\section*{Superexchange through a ligand: limits and scaling}

\subsection*{1. Model and conventions}

Two metal atoms, 1 and 2, and a ligand $p$ between them form a straight, inversion-symmetric unit. Each atom has one orbital. We count holes: the unit holds two, and without hopping one sits on each metal. The Hamiltonian is
\begin{equation}
H=\Delta\sum_\sigma n_{p\sigma}+U_d\sum_{i=1,2}n_{i\uparrow}n_{i\downarrow}+U_p\,n_{p\uparrow}n_{p\downarrow}
-t\sum_{i,\sigma}\bigl(d^\dagger_{i\sigma}p_\sigma+p^\dagger_\sigma d_{i\sigma}\bigr),
\label{eq:H}
\end{equation}
where $d^\dagger_{i\sigma}$ and $p^\dagger_\sigma$ create holes of spin $\sigma$ and the $n$ count them. The charge-transfer energy $\Delta>0$ is the cost of moving one hole from a metal to the ligand. The on-site repulsions are $U_d>0$ and $U_p\ge0$, and $t\equiv t_{pd}>0$ is the hopping amplitude. The sites form no closed loop, so the orbital phases can be chosen to give both bonds the matrix element $-t$.

At $t=0$ the ground level consists of a spin singlet and a spin triplet. For any $t$, let $E_S$ and $E_T$ be the lowest singlet and triplet energies, and define $J=E_T-E_S$. A unitary transformation that maps these four eigenstates onto the states of two spins $\tfrac12$ turns $H$, on that subspace, into
\begin{equation}
H_{\rm eff}=E_T+J\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right),
\end{equation}
because $\mathbf S_1\cdot\mathbf S_2$, with spins in units of $\hbar$, is $\tfrac14$ in the triplet and $-\tfrac34$ in the singlet. Positive $J$ is antiferromagnetic.

At each prompt below, write down an answer before reading on.

\subsection*{2. Dimensional analysis}

\textbf{Predict.} With which power of $t$ does $J$ begin? Do dimensions fix the rest of the formula?

Multiplying all four energies in \eqref{eq:H} by one positive factor multiplies every eigenvalue by it. Hence $J/\Delta$ depends on three ratios: $t/\Delta$, $U_d/\Delta$ and $U_p/\Delta$. The substitution $p_\sigma\to-p_\sigma$ reverses $t$ without changing the spectrum, so $J$ is even in $t$. At second order either hole visits the ligand and returns, which lowers singlet and triplet alike by $2t^2/\Delta$. The first term that can split them is therefore
\begin{equation}
J_4=\frac{t^4}{\Delta^3}\,g\!\left(\frac{U_d}{\Delta},\frac{U_p}{\Delta}\right).
\label{eq:dim}
\end{equation}
Dimensions leave the function $g$ open.

\subsection*{3. An identity for the splitting}

\textbf{Predict.} Which of $E_S$ and $E_T$ can depend on the repulsions?

A triplet has an antisymmetric spatial wave function, which vanishes when both holes share a site. It feels neither repulsion, and its holes fill two different one-hole levels. The odd combination of metal orbitals has energy $0$. The even combination couples to the ligand with the element $-\sqrt2\,t$, giving the levels $\tfrac12(\Delta\pm\sqrt{\Delta^2+8t^2})$. Filling the lowest two of these three levels gives
\begin{equation}
E_T=\tfrac12\left(\Delta-\sqrt{\Delta^2+8t^2}\right),\qquad E_T(\Delta-E_T)=-2t^2 .
\label{eq:ET}
\end{equation}

For the singlet, write $|ij\rangle$ for the spatial state with the first hole on site $i$ and the second on site $j$. The off-diagonal elements of $H$ are non-positive and connect all nine such states. By the Perron--Frobenius theorem the ground state is nondegenerate and has positive amplitudes. It is thus symmetric under exchange and inversion: a singlet, built from
\begin{equation}
\begin{aligned}
\phi_1&=\tfrac1{\sqrt2}\bigl(|12\rangle+|21\rangle\bigr), &
\phi_2&=\tfrac12\bigl(|1p\rangle+|p1\rangle+|2p\rangle+|p2\rangle\bigr),\\
\phi_3&=\tfrac1{\sqrt2}\bigl(|11\rangle+|22\rangle\bigr), &
\phi_4&=|pp\rangle .
\end{aligned}
\end{equation}
It follows that $E_S<E_T<0$, so $J>0$. With $W=2\Delta+U_p$, the energy of two holes on the ligand, the Hamiltonian in this basis is
\begin{equation}
H_S=\begin{pmatrix}
0&-\sqrt2\,t&0&0\\
-\sqrt2\,t&\Delta&-\sqrt2\,t&-2t\\
0&-\sqrt2\,t&U_d&0\\
0&-2t&0&W
\end{pmatrix}.
\label{eq:HS}
\end{equation}
For an eigenvector with energy $E<0$ and amplitudes $c_k$, rows one, three and four give $c_1=-\sqrt2\,tc_2/E$, $c_3=\sqrt2\,tc_2/(U_d-E)$ and $c_4=2tc_2/(W-E)$. Inserting these into row two yields
\begin{equation}
E_S\bigl[\Delta-E_S-\Sigma(E_S)\bigr]=-2t^2,\qquad
\Sigma(E)=\frac{2t^2}{U_d-E}+\frac{4t^2}{W-E}.
\label{eq:ES}
\end{equation}
Subtracting this from the second equation in \eqref{eq:ET} gives $J(\Delta-E_T-E_S)+E_S\Sigma(E_S)=0$, that is,
\begin{equation}
J=\frac{|E_S|\,\Sigma(E_S)}{\Delta+|E_T|+|E_S|}.
\label{eq:id}
\end{equation}

\subsection*{4. The fourth-order result}

\textbf{Predict.} What must be small for the energies to drop out of the denominators in \eqref{eq:ES} and \eqref{eq:id}?

Define the effective metal--metal hopping $\tau\equiv t_{\rm eff}=t^2/\Delta$. Equation \eqref{eq:ET} gives $|E_T|\le2\tau$. The lowest one-hole level equals $E_T$ and the repulsions are non-negative, so $|E_S|\le2|E_T|\le4\tau$. It is therefore sufficient that
\begin{equation}
t\ll\Delta,\qquad \tau\ll U_d .
\label{eq:cond}
\end{equation}
Then $\Sigma\simeq2t^2A$ with $A=1/U_d+2/W$. Since $\Sigma/\Delta\simeq2\tau A\ll1$, equation \eqref{eq:ES} gives $|E_S|\simeq2\tau$, and \eqref{eq:id} becomes
\begin{equation}
J_4=4\tau^2A=\frac{4t^4}{\Delta^2}\left[\frac1{U_d}+\frac{2}{2\Delta+U_p}\right].
\label{eq:J4}
\end{equation}
This has the form \eqref{eq:dim} with $g(u,v)=4/u+8/(2+v)$. The first term, $J_d=4\tau^2/U_d$, comes from $\phi_3$, with both holes on one metal. The second, $J_p=8\tau^2/W$, comes from $\phi_4$, with both on the ligand.

\subsection*{5. Regimes within fourth order}

Conditions \eqref{eq:cond} are taken to hold throughout this section.

\textbf{Predict.} Does $J_4$ vanish as $U_d\to\infty$? Where are the two terms equal?

With the ratio $r=J_p/J_d=2U_d/W$,
\begin{equation}
J_4=\frac{4t_{\rm eff}^2}{U_d}\,(1+r)=\frac{8t^4}{\Delta^2(2\Delta+U_p)}\left(1+\frac1r\right).
\end{equation}
For $r\ll1$ we obtain the Mott--Hubbard limit $4t_{\rm eff}^2/U_d$, with relative correction $r$. For $r\gg1$ we obtain the charge-transfer limit, with relative correction $1/r$. It stays finite as $U_d\to\infty$ and equals $4t^4/\Delta^3$ for $U_p=0$. The crossover $r=1$ lies at
\begin{equation}
U_d^*=\Delta+\tfrac12U_p ,
\end{equation}
where either limit alone supplies half of $J_4$.

\textbf{Predict.} Can the Mott--Hubbard form hold when $U_d>\Delta$?

Expanding $2/W$ as a geometric series in either direction gives
\begin{equation}
J_4=\frac{4t^4}{\Delta^2}\times
\begin{cases}
\dfrac1{U_d}+\dfrac1\Delta-\dfrac{U_p}{2\Delta^2}+\dots, & U_p\ll2\Delta,\\[2ex]
\dfrac1{U_d}+\dfrac2{U_p}-\dfrac{4\Delta}{U_p^2}+\dots, & U_p\gg2\Delta .
\end{cases}
\label{eq:Up}
\end{equation}
The crossover is at $U_p=2\Delta$, where $J_p$ has half its value at $U_p=0$. For $U_p\gg2U_d$ we have $r\ll1$ whatever $\Delta$ is, so the answer is yes.

\textbf{Predict.} Does $J_4$ fall as $\Delta^{-2}$ or as $\Delta^{-3}$?

For $U_p>0$, equation \eqref{eq:Up} gives $\Delta^{-2}$ at both ends: the bracket tends to $1/U_d+2/U_p$ at small $\Delta$ and to $1/U_d$ at large $\Delta$. In between, the local exponent is
\begin{equation}
\nu=-\frac{\partial\ln J_4}{\partial\ln\Delta}=2+\frac{4\Delta U_d}{W(W+2U_d)} .
\end{equation}
With $y=2\Delta$, the last term is $2U_d$ divided by $y+U_p(U_p+2U_d)/y+2U_p+2U_d$. This divisor is smallest at $\Delta_m=\tfrac12\sqrt{U_p(U_p+2U_d)}$, where
\begin{equation}
\nu_{\max}=2+\frac{\sqrt{U_p+2U_d}-\sqrt{U_p}}{\sqrt{U_p+2U_d}+\sqrt{U_p}} .
\end{equation}
Thus $2<\nu<3$, and a $\Delta^{-3}$ law needs a window $U_p/2\ll\Delta\ll U_d$.

\subsection*{6. Small hopping: the leading correction}

\textbf{Predict.} Does the sixth-order term raise or lower $J$? Does its size relative to $J_4$ diverge as $U_d\to0$?

Put $B=1/U_d^2+2/W^2$. To relative order $t^2$, equations \eqref{eq:ET} and \eqref{eq:ES} give the three factors of \eqref{eq:id} as
\begin{equation}
\begin{aligned}
|E_S|&\simeq2\tau\left(1-\frac{2t^2}{\Delta^2}+\frac{2t^2A}{\Delta}\right),\\
\Sigma(E_S)&\simeq2t^2A\left(1-\frac{2t^2B}{A\Delta}\right),\\
\Delta+|E_T|+|E_S|&\simeq\Delta\left(1+\frac{4t^2}{\Delta^2}\right).
\end{aligned}
\end{equation}
The relative corrections combine to $-6t^2/\Delta^2+2t^2(A^2-B)/(A\Delta)$. In $A^2-B=4/(U_dW)+2/W^2$ the terms in $1/U_d^2$ have cancelled, and
\begin{equation}
J=J_4\left[1-\kappa\frac{t^2}{\Delta^2}+O(t^4)\right],\qquad
\kappa=6-\frac{4\Delta}{W}\,\frac{2W+U_d}{W+2U_d}.
\label{eq:J6}
\end{equation}
The last fraction lies between $\tfrac12$ and $2$, and $\Delta/W\le\tfrac12$, so $2<\kappa<6$. The correction lowers $J$, and its relative size stays bounded as $U_d\to0$. The coefficient $\kappa$ tends to $6-8\Delta/W$ in the Mott--Hubbard limit and to $6-2\Delta/W$ in the charge-transfer limit.

\subsection*{7. Small metal repulsion}

\textbf{Predict.} Equation \eqref{eq:J4} diverges as $U_d\to0$, yet $J<|E_S|\le4\tau$. What replaces it?

Take $t/\Delta\to0$ at fixed $U_d/\tau$. Divide \eqref{eq:ES} by $\Delta$; the terms $E_S/\Delta$ and $4\tau/(W-E_S)$ vanish in this limit, leaving
\begin{equation}
E_S\left(1-\frac{2\tau}{U_d-E_S}\right)=-2\tau .
\end{equation}
Since $E_T\to-2\tau$, substitute $E_S=-2\tau-J$ to find $J^2+U_dJ-4\tau^2=0$. The positive root is
\begin{equation}
J=\frac{\sqrt{U_d^2+16\tau^2}-U_d}{2}\simeq
\begin{cases}
\dfrac{4\tau^2}{U_d}\left(1-\dfrac{4\tau^2}{U_d^2}\right), & U_d\gg\tau,\\[2ex]
2\tau-\tfrac12U_d, & U_d\ll\tau .
\end{cases}
\label{eq:Hub}
\end{equation}
The splitting saturates at $2\tau$, and the two leading asymptotes meet at $U_d=2\tau$. The relative correction $4\tau^2/U_d^2$ is of order $t^4$, so it does not enter $\kappa$.

\subsection*{8. Small charge-transfer energy and large hopping}

\textbf{Predict.} As $\Delta\to0$, which power of $t$ replaces $t^4$? Does the answer depend on $U_p$?

First let $t\ll U_d,W$, with $\Delta/t$ arbitrary. The bound $|E_S|\le2|E_T|\le2\sqrt2\,t$ again gives $\Sigma\simeq2t^2A$. The denominator of \eqref{eq:id} is at least $2\sqrt2\,t$, so $J/|E_S|\le tA/\sqrt2\ll1$. We may then replace $E_S$ by $E_T$ on the right of \eqref{eq:id}:
\begin{equation}
J\simeq t^2A\left(1-\frac{\Delta}{\sqrt{\Delta^2+8t^2}}\right).
\end{equation}
For $\Delta\gg t$ this returns $J_4$. For $\Delta\ll t$ it gives $t^2A\,[1-\Delta/(2\sqrt2\,t)]$, whose leading term is quadratic in $t$. The leading asymptotes meet at $\Delta=2t$.

Now take $U_p=0$ and $U_d\to\infty$ instead, which removes $\phi_3$ from \eqref{eq:HS}. At $\Delta=0$ the remaining matrix has the lowest eigenvalue $-\sqrt6\,t$, with weights $\tfrac16,\tfrac12,\tfrac13$ on $\phi_1,\phi_2,\phi_4$. To first order in $\Delta$ the singlet rises by $\tfrac12\Delta+\tfrac13(2\Delta)=\tfrac76\Delta$, while $E_T\simeq-\sqrt2\,t+\tfrac12\Delta$. Hence
\begin{equation}
J\simeq(\sqrt6-\sqrt2)\,t-\tfrac23\Delta\qquad(\Delta\ll t).
\end{equation}
The leading term is now linear in $t$. It meets $4t^4/\Delta^3$ at $\Delta=(\sqrt6+\sqrt2)^{1/3}\,t$, that is, at $\Delta/t$ = 1.57.

\textbf{Predict.} What remains when $t$ far exceeds all three other energies?

At leading order both singlet holes occupy the bonding orbital, of energy $-\sqrt2\,t$ and site probabilities $\tfrac14,\tfrac12,\tfrac14$ on $1,p,2$. First-order perturbation theory in the other terms gives $E_S\simeq-2\sqrt2\,t+\Delta+U_d/8+U_p/4$, so
\begin{equation}
J\simeq\sqrt2\,t-\left(\frac\Delta2+\frac{U_d}8+\frac{U_p}4\right).
\end{equation}
The leading term is the spacing of the one-hole levels. The correction equals it at $t_c=(\Delta/2+U_d/8+U_p/4)/\sqrt2$, which sets the scale of this crossover.

\subsection*{9. Numbers for a model Cu--F--Cu unit}

As a model of a Cu--F--Cu bond along the $c$ axis of KCuF$_3$, take \eqref{eq:H} with the assumed parameters $t$ = 1 eV, $\Delta$ = 5 eV, $U_d$ = 8 eV and $U_p$ = 4 eV. All numbers below belong to this model.

\textbf{Predict.} Here $U_d>\Delta$. Is the charge-transfer term alone enough?

The crossover lies at $U_d^*$ = 7 eV, so $r$ = 1.14. The two terms are $J_d$ = 20 meV and $J_p$ = 22.9 meV, and their sum is $J_4$ = 42.9 meV. The charge-transfer term alone misses the fraction 0.47 of it. The local exponent is $\nu$ = 2.381; the largest value these repulsions allow is $\nu_{\max}$ = 2.382, at $\Delta_m$ = 4.47 eV.

\textbf{Predict.} Which correction is larger, that of \eqref{eq:J6} or that of \eqref{eq:Hub}?

With $t/\Delta$ = 0.20 and $\kappa$ = 4.29, the first is $\kappa t^2/\Delta^2$ = 0.171. With $\tau$ = 0.20 eV, the second is $4\tau^2/U_d^2$ = 0.25 per cent, less than a tenth of the first. The crossovers of Sections 7 and 8 lie at $2\tau$ = 0.40 eV for $U_d$, at $2t$ = 2.0 eV for $\Delta$, and at $t_c$ = 3.18 eV for $t$. The model is on the fourth-order side of all three.

Equation \eqref{eq:J6} gives 35.5 meV. Numerical diagonalisation of \eqref{eq:HS}, together with \eqref{eq:ET}, gives $J$ = 36.4 meV, or $J/k_B$ = 423 K.

\textbf{Predict.} Does doubling $t$, with the other parameters fixed, multiply $J$ by 16?

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (eV) & $J_4$ (meV) & $J_4(1-\kappa t^2/\Delta^2)$ (meV) & $J$ by diagonalisation (meV)\\
\hline
0.25 & 0.167 & 0.166 & 0.166\\
0.50 & 2.68 & 2.56 & 2.57\\
1.00 & 42.9 & 35.5 & 36.4\\
2.00 & 686 & 216 & 387\\
\hline
\end{tabular}
\end{center}

The three successive doublings multiply $J$ by 15.5, 14.2 and 10.6. Each factor is below 16, and the shortfall grows with $t/\Delta$. In every row $J$ lies below the fourth-order value and above the value corrected to sixth order.

The curve of $J$ against $t$ bends from slope 4 towards slope 1 on logarithmic axes, drawn here at fixed $\Delta$ = 5 eV, $U_d$ = 8 eV and $U_p$ = 4 eV. The result of diagonalisation follows $J_4$ at small hopping and approaches the one-hole level spacing $\sqrt2\,t$ from below at large hopping. Around $t_c$ = 3.18 eV it lies well below both asymptotes, so neither can be used there.

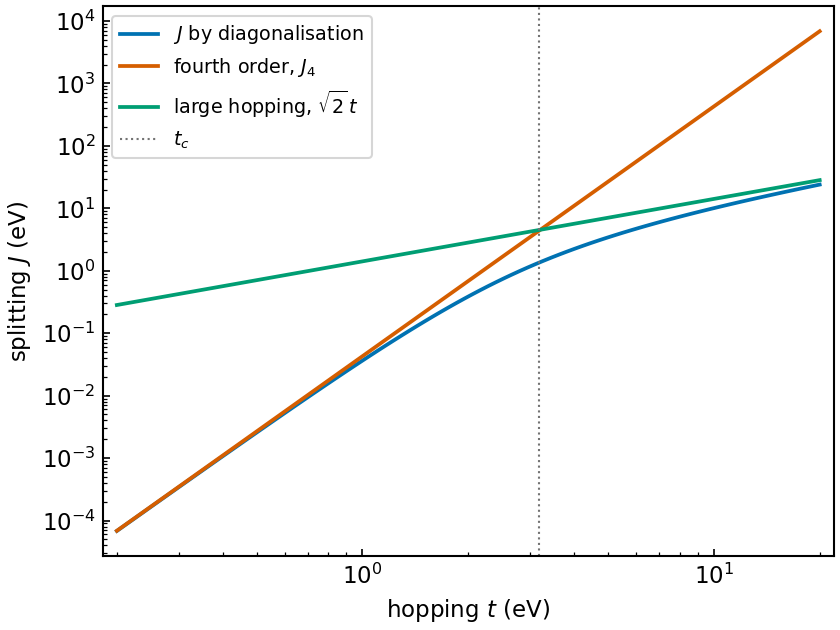

